**Student:** You treat the lifted rim of a bowed wafer on a vacuum chuck as a straight strip. But it's a ring. Where does that assumption enter?

**Lecturer:** In three terms. Take an isotropic wafer of radius $R$, bending stiffness $D$, Poisson ratio $\nu$ and free upward curvature $k$ in every direction. A net downward pressure $p$ acts everywhere, lifted rim included, and the chuck is rigid and flat. I use linear thin-plate bending, without midplane stretching or transverse shear. With height $w(r)$ and slope $\theta=dw/dr$, the radial moment is

$$M_r=D\left[\theta'+\nu\theta/r-(1+\nu)k\right].$$

The edge is free of moment and shear. Where contact ends, at $r=R-\lambda$, we have $w=\theta=0$, and continuity of $M_r$ gives $\theta'=0$. Vertical balance of the ring outside $r$ reads

$$D\,\frac{d}{dr}\left(\theta'+\frac{\theta}{r}\right)=\frac{p(R^2-r^2)}{2r}.$$

Let $x=R-r$. The strip assumption, $\lambda\ll R$, drops $\theta/r$ here and $\nu\theta/r$ in $M_r$, and replaces the right side by $px$. Then $\theta'=p(\lambda^2-x^2)/(2D)$. Zero edge moment gives the strip width $l$, and $w(R)=\int_0^\lambda x\,\theta'\,dx$ gives the strip height $h_0$:

$$l=\sqrt{\frac{2D(1+\nu)k}{p}},\qquad h_0=\frac{pl^4}{8D}=\frac{D(1+\nu)^2k^2}{2p}.$$

**Student:** Hoop bending should resist the lift. Doesn't the ring lower the edge?

**Lecturer:** Let's keep the first order in $\lambda/R$. The right side becomes $p[x+x^2/(2R)]$. In $\theta/r$ the strip slope suffices, $\theta=(p/D)(\lambda^3/3-\lambda^2x/2+x^3/6)$. Integrating from the contact edge,

$$\theta'=\frac pD\left[\frac{\lambda^2-x^2}{2}+\frac{-\lambda^3+3\lambda^2x-2x^3}{6R}\right].$$

Zero edge moment now requires

$$\lambda^2\left[1-\frac{(1-2\nu)\lambda}{3R}\right]=l^2,\qquad \lambda=l\left[1+\frac{(1-2\nu)l}{6R}\right].$$

For $\nu<1/2$ the rim must widen to reach zero edge moment.

**Student:** That's the width. What about the height?

**Lecturer:** The same integral gives

$$h=\frac{p\lambda^4}{8D}\left[1+\frac{2\lambda}{15R}\right].$$

Inserting $\lambda$, the widening contributes $2(1-2\nu)/3$ to the coefficient of $l/R$, and the bracket contributes $2/15$:

$$h=h_0\left[1+\frac{4(3-5\nu)}{15}\frac lR\right].$$

So the edge rises for $\nu<3/5$.

**Student:** Is it worth carrying for a 150 mm SiC wafer?

**Lecturer:** Take a model wafer of that diameter, 0.35 mm thick, with a free centre-to-edge bow $b=kR^2/2$ of 0.1 mm and a net pressure of 10 kPa. I assume a Young's modulus $E$ of 450 GPa and $\nu=$ 0.2, so the numbers belong to this model. With thickness $t$, $D=Et^3/[12(1-\nu^2)]$.

The strip gives $l=$ 3.78 mm and $h_0=$ 152.4 nm, with $l/R=$ 0.0504. The ring correction adds 0.50% to the width and 2.7% to the height, which becomes 156.5 nm.

**Student:** And if you don't expand in $\lambda/R$ at all?

**Lecturer:** Solving the ring equations numerically with the same edge conditions gives 156.5 nm. For this wafer, the first-order term raises the predicted edge lift by 4.1 nm.

The edge lift relative to the strip height, $h/h_0$, is plotted against $l/R$ for $\nu=$ 0.2, from the full ring equations and to first order. The two curves nearly coincide at the model wafer's $l/R$. For wider rims the full result bends below the first-order line, which then overstates the ring correction.

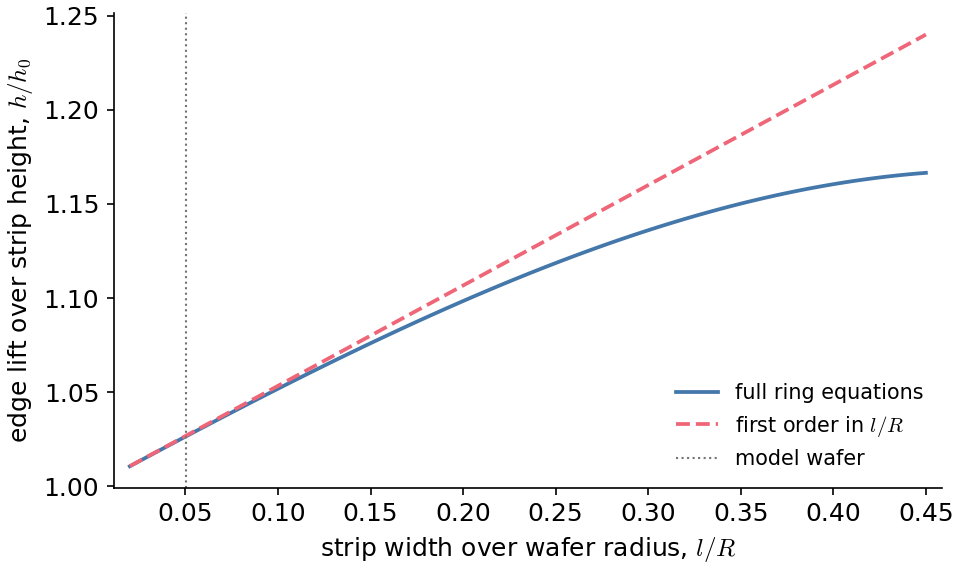

